# Appendix: Second-order decay from a non-uniform initial profile

## 1. Premises and conventions

A laser pulse enters a cell of length $L$ at $x=0$ and travels along the axis to $x=L$. The cell holds acetone vapour, and the pulse produces methyl radicals whose number density is $c(x,t)$. The model rests on these premises.

1. The pulse is instantaneous at $t=0$, and no radicals are present before it.
2. Acetone has the uniform number density $n_A$, which is held fixed while the pulse passes. One molecule has the absorption cross-section $\sigma$ at the laser wavelength, and no other species absorbs.
3. Each absorbed photon yields $\phi$ methyl radicals at the place of absorption.
4. After the pulse, radicals are lost through $\mathrm{CH_3+CH_3\rightarrow C_2H_6}$ alone. The rate constant $k$ is the same at all places and times.
5. Neither diffusion nor flow moves radicals during the observation.

The rate constant is defined by recombination events: $kc^2$ events occur per unit volume and time. Each event removes two radicals, so

$$\frac{\partial c}{\partial t}=-2kc^2. \tag{1}$$

In sections 2 to 5 the fluence is uniform over the cross-section of the beam, and $c$ refers to the illuminated region. Sections 6 and 7 replace this uniform beam by a Gaussian one.

## 2. The initial profile

Let $F(x)$ be the photon fluence, in photons per unit area, that reaches depth $x$. By premise 2, a layer of thickness $dx$ absorbs the fraction $\sigma n_A\,dx$ of it. With $a=\sigma n_A$,

$$\frac{dF}{dx}=-aF,\qquad F(x)=F_0e^{-ax}. \tag{2}$$

The number of photons absorbed per unit volume is $-dF/dx=aF$. Premise 3 then gives the initial radical density

$$c(x,0)=c_0e^{-ax},\qquad c_0=\phi aF_0. \tag{3}$$

## 3. Local decay and its average along the cell

By premise 5, equation (1) is an ordinary differential equation at each $x$. Since $c>0$, division by $-c^2$ gives

$$\frac{\partial}{\partial t}\frac1c=2k,\qquad \frac{1}{c(x,t)}=\frac{1}{c(x,0)}+2kt. \tag{4}$$

Inserting (3) and defining the dimensionless time $b=2kc_0t$ yields

$$c(x,t)=\frac{c_0e^{-ax}}{1+b\,e^{-ax}}. \tag{5}$$

Angle brackets denote the mean over the length of the cell:

$$\langle c\rangle=\frac1L\int_0^L c(x,t)\,dx. \tag{6}$$

Substitute $y=b\,e^{-ax}$ for $t>0$. Then $dx=-dy/(ay)$, the numerator of (5) is $c_0y/b$, and the limits $x=0$ and $x=L$ become $y=b$ and $y=b\,e^{-aL}$. Reversing the limits removes the minus sign:

$$\langle c\rangle=\frac{c_0}{b\,aL}\int_{b e^{-aL}}^{b}\frac{dy}{1+y}. \tag{7}$$

The integral is a logarithm, and $c_0/b=1/(2kt)$. With the optical depth $s=aL$,

$$\boxed{\;\langle c\rangle=\frac{\Lambda}{2kt\,s},\qquad \Lambda=\ln\frac{1+b}{1+b\,e^{-s}}\;} \tag{8}$$

Two limits check this result. For $t\to0$, $\Lambda\to b(1-e^{-s})$, so

$$\langle c\rangle_0=c_0\,\frac{1-e^{-s}}{s}, \tag{9}$$

which is the mean of (3). For $s\to0$ at fixed $b$, $\Lambda/s\to b/(1+b)$, and (8) becomes $c_0/(1+b)$, the decay of a uniform density.

## 4. The mean does not obey the local rate law

Averaging (1) over the cell gives

$$\frac{d\langle c\rangle}{dt}=-2k\langle c^2\rangle, \tag{10}$$

which contains the mean square instead of the square of the mean. Division by $-\langle c\rangle^2$ turns this into

$$\frac{d}{dt}\frac{1}{\langle c\rangle}=2kQ(t),\qquad Q=\frac{\langle c^2\rangle}{\langle c\rangle^2}. \tag{11}$$

The Cauchy–Schwarz inequality gives $Q\ge1$, with equality for a uniform density. By (5), the density is non-uniform at every finite $t$ when $s>0$, so $Q>1$.

The mean square follows from the same substitution as before:

$$\langle c^2\rangle=\frac{1}{(2kt)^2s}\int_{be^{-s}}^{b}\frac{y\,dy}{(1+y)^2}. \tag{12}$$

Since $y/(1+y)^2=1/(1+y)-1/(1+y)^2$, an antiderivative is $\ln(1+y)+1/(1+y)$. Therefore

$$Q(t)=\frac{s}{\Lambda^2}\left[\Lambda+\frac{1}{1+b}-\frac{1}{1+b\,e^{-s}}\right]. \tag{13}$$

At $t=0$ it is simpler to use (3) directly. The mean square is $c_0^2(1-e^{-2s})/(2s)$, and $1-e^{-2s}=(1-e^{-s})(1+e^{-s})$, so

$$Q(0)=\frac{s}{2}\,\frac{1+e^{-s}}{1-e^{-s}}=\frac{s}{2}\coth\frac{s}{2}. \tag{14}$$

## 5. Apparent rate constant

Suppose that the mean density is analysed as though it were uniform. Two values, one at time zero and one at time $t$, then define an apparent rate constant

$$k_{\rm app}(t)=\frac{1}{2t}\left(\frac{1}{\langle c\rangle}-\frac{1}{\langle c\rangle_0}\right). \tag{15}$$

Integrating (11) from 0 to $t$ and dividing by $2t$ gives

$$\frac{k_{\rm app}(t)}{k}=\frac1t\int_0^tQ(t')\,dt'. \tag{16}$$

The apparent constant is thus $k$ times the time average of $Q$. It exceeds $k$ for $s>0$, and for $t\to0$ it tends to $kQ(0)$. Equivalently, the mean lies below the curve of a uniform density that starts from the same mean:

$$\langle c\rangle<\frac{\langle c\rangle_0}{1+2kt\langle c\rangle_0}\qquad(s>0,\ t>0). \tag{17}$$

The late behaviour follows by extracting $s$ from the logarithm:

$$\Lambda=s+\ln\frac{1+1/b}{1+e^s/b}=s-\frac{e^s-1}{b}+O(b^{-2}). \tag{18}$$

Inserting this into $1/\langle c\rangle=2kts/\Lambda$ and using $2kt/b=1/c_0$ gives, for $b\to\infty$ at fixed $s$,

$$\frac{1}{\langle c\rangle}=2kt+\frac{e^s-1}{c_0s}+O(b^{-1})/c_0. \tag{19}$$

A plot of $1/\langle c\rangle$ against time therefore starts with slope $2kQ(0)$ and approaches a straight line of slope $2k$. The intercept of that line is the mean of $1/c(x,0)$, because the mean of $e^{ax}$ over the cell is $(e^s-1)/s$. For the profile (3), the late slope gives $k$ without knowledge of $c_0$ or $s$.

## 6. Gaussian pump spot

Now let the fluence vary with the distance $r$ from the axis. In a thin slice at the entrance, the initial density is

$$c(r,0)=c_0e^{-r^2/w^2}, \tag{20}$$

where $w$ is the radius at which the fluence has fallen to $1/e$ of its axial value. The cell is taken as wide enough for the integral over the cross-section to extend to infinite radius. Equation (4) holds at each $r$, so the number of radicals per unit length is

$$N_\perp(t)=\int_0^\infty\frac{c_0e^{-r^2/w^2}}{1+b\,e^{-r^2/w^2}}\,2\pi r\,dr. \tag{21}$$

Put $g=e^{-r^2/w^2}$. Then $dg=-(2r/w^2)g\,dr$, hence $2\pi r\,dr=-\pi w^2dg/g$, and $g$ runs from 1 to 0. The factor $g$ cancels:

$$N_\perp(t)=\pi w^2c_0\int_0^1\frac{dg}{1+bg}=\pi w^2c_0\,\frac{\ln(1+b)}{b}. \tag{22}$$

As $b\to0$ the last factor tends to 1, so $N_\perp(0)=\pi w^2c_0$ and

$$\boxed{\;\frac{N_\perp(t)}{N_\perp(0)}=\frac{\ln(1+b)}{b}\;} \tag{23}$$

Here $b$ contains the initial density on the axis. For small $b$ the ratio is $1-b/2+O(b^2)$, whereas the axial density falls as $1/(1+b)=1-b+O(b^2)$. The initial relative decay rate of the integrated number is thus half that on the axis.

At late times (22) reads $N_\perp=\pi w^2\ln(1+b)/(2kt)$. The product $2ktN_\perp$ keeps growing logarithmically, whereas $2kt\langle c\rangle$ in (8) tends to 1.

The two results share one integral. If the Gaussian is averaged over a disc of finite radius $R_d$, $g$ runs from 1 to $e^{-R_d^2/w^2}$, and division by $\pi R_d^2$ gives (8) with $s$ replaced by $R_d^2/w^2$.

## 7. Gaussian beam attenuated along the cell

Let the Gaussian beam be collimated, so that $w$ is the same at every $x$. Absorption multiplies the fluence at each radius by $e^{-ax}$, and (22) applies to each slice with $c_0$ and $b$ multiplied by this factor. Their ratio remains $1/(2kt)$, and the total number of radicals is

$$N(t)=\frac{\pi w^2}{2kt}\int_0^L\ln\!\left(1+b\,e^{-ax}\right)dx=\frac{\pi w^2}{2kta}\int_{be^{-s}}^{b}\frac{\ln(1+y)}{y}\,dy. \tag{24}$$

The dilogarithm is defined by $\mathrm{Li}_2(z)=-\int_0^z\ln(1-u)\,du/u$. Setting $u=-y$ shows that $\int_0^b\ln(1+y)\,dy/y=-\mathrm{Li}_2(-b)$. The initial number is $N(0)=\pi w^2c_0(1-e^{-s})/a$, so

$$\frac{N(t)}{N(0)}=\frac{\mathrm{Li}_2(-b\,e^{-s})-\mathrm{Li}_2(-b)}{b\,(1-e^{-s})}. \tag{25}$$

For the same $c_0$, $k$ and $t$, this fraction is larger than the fraction $\langle c\rangle/\langle c\rangle_0$ that survives in a uniform beam. In a slice with local value $y=b\,e^{-ax}$, the surviving fractions are $\ln(1+y)/y$ and $1/(1+y)$. The first is larger because $\ln(1+y)=\int_0^ydu/(1+u)>y/(1+y)$ for $y>0$. Both beams weight the slices by the same factor $e^{-ax}$, so the inequality carries over to the whole cell.

## 8. Numerical illustration: methyl radicals along a photolysis cell

A cell of length 100 cm contains acetone at a partial pressure of 50 Pa and a temperature of 296 K. A pulse of wavelength 193 nm enters with an energy fluence $H_0$ of 5 mJ cm$^{-2}$, uniform over the beam. The model uses an assumed cross-section $\sigma$ of 3 × 10⁻¹⁸ cm$^2$, an assumed yield $\phi$ of 2 and an assumed rate constant $k$ of 6 × 10⁻¹¹ cm$^3$ s$^{-1}$, in the convention of (1). The mean density is evaluated at $t$ = 0.1 ms.

**Initial profile.** The ideal-gas law gives $n_A=p/(k_BT)$ = 1.22 × 10¹⁶ cm$^{-3}$. Hence $a=\sigma n_A$ = 0.0367 cm$^{-1}$ and $s=aL$ = 3.67. A photon has energy $hc_{\rm l}/\lambda$, where $c_{\rm l}$ is the speed of light, so the photon fluence is $F_0=H_0\lambda/(hc_{\rm l})$ = 4.86 × 10¹⁵ cm$^{-2}$. Equation (3) gives $c_0$ = 3.57 × 10¹⁴ cm$^{-3}$, and (9) gives $\langle c\rangle_0$ = 9.47 × 10¹³ cm$^{-3}$. The number of photons absorbed per acetone molecule at the entrance is $aF_0/n_A=\sigma F_0$ = 0.0146.

**Decay.** The dimensionless time is $b=2kc_0t$ = 4.28, and the logarithm in (8) is $\Lambda$ = 1.56. The results are:

| Quantity | Value |
|---|---|
| Mean density $\langle c\rangle$ from (8) | 3.54 × 10¹³ cm$^{-3}$ |
| Uniform density with the same initial mean, right side of (17) | 4.43 × 10¹³ cm$^{-3}$ |
| $Q(0)$ from (14) | 1.93 |
| $Q(t)$ from (13) | 1.28 |
| $k_{\rm app}/k$ from (15) | 1.47 |
| Surviving fraction, uniform beam | 0.374 |
| Surviving fraction, Gaussian beam with the same $c_0$, from (25) | 0.569 |

In this model, treating the density as uniform turns the assumed $k$ into an apparent constant of 8.83 × 10⁻¹¹ cm$^3$ s$^{-1}$. The ratio $k_{\rm app}/k$ lies between $Q(t)$ and $Q(0)$, as the table shows.

The curve of $1/\langle c\rangle$ leaves the straight line of the uniform density at early times and bends towards the parallel late-time line, whose slope $2k$ gives the true rate constant. All three are plotted against time for the uniform beam, with $s$ = 3.67, $c_0$ = 3.57 × 10¹⁴ cm$^{-3}$ and $k$ = 6 × 10⁻¹¹ cm$^3$ s$^{-1}$ held fixed; the late-time line is (19) without its remainder.

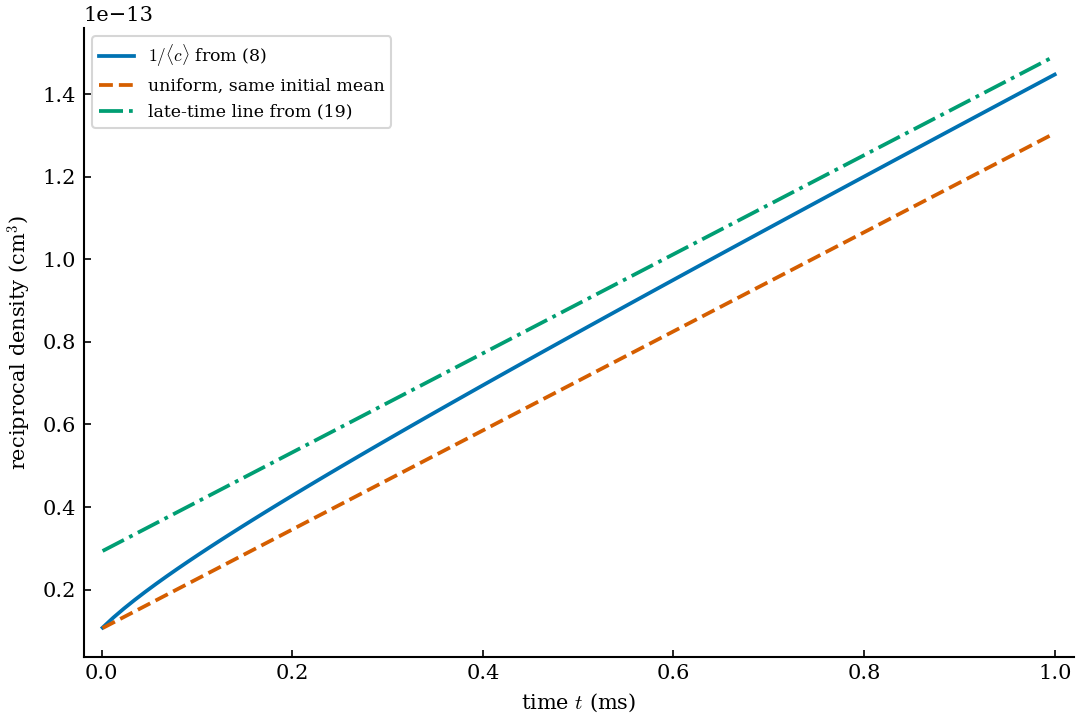

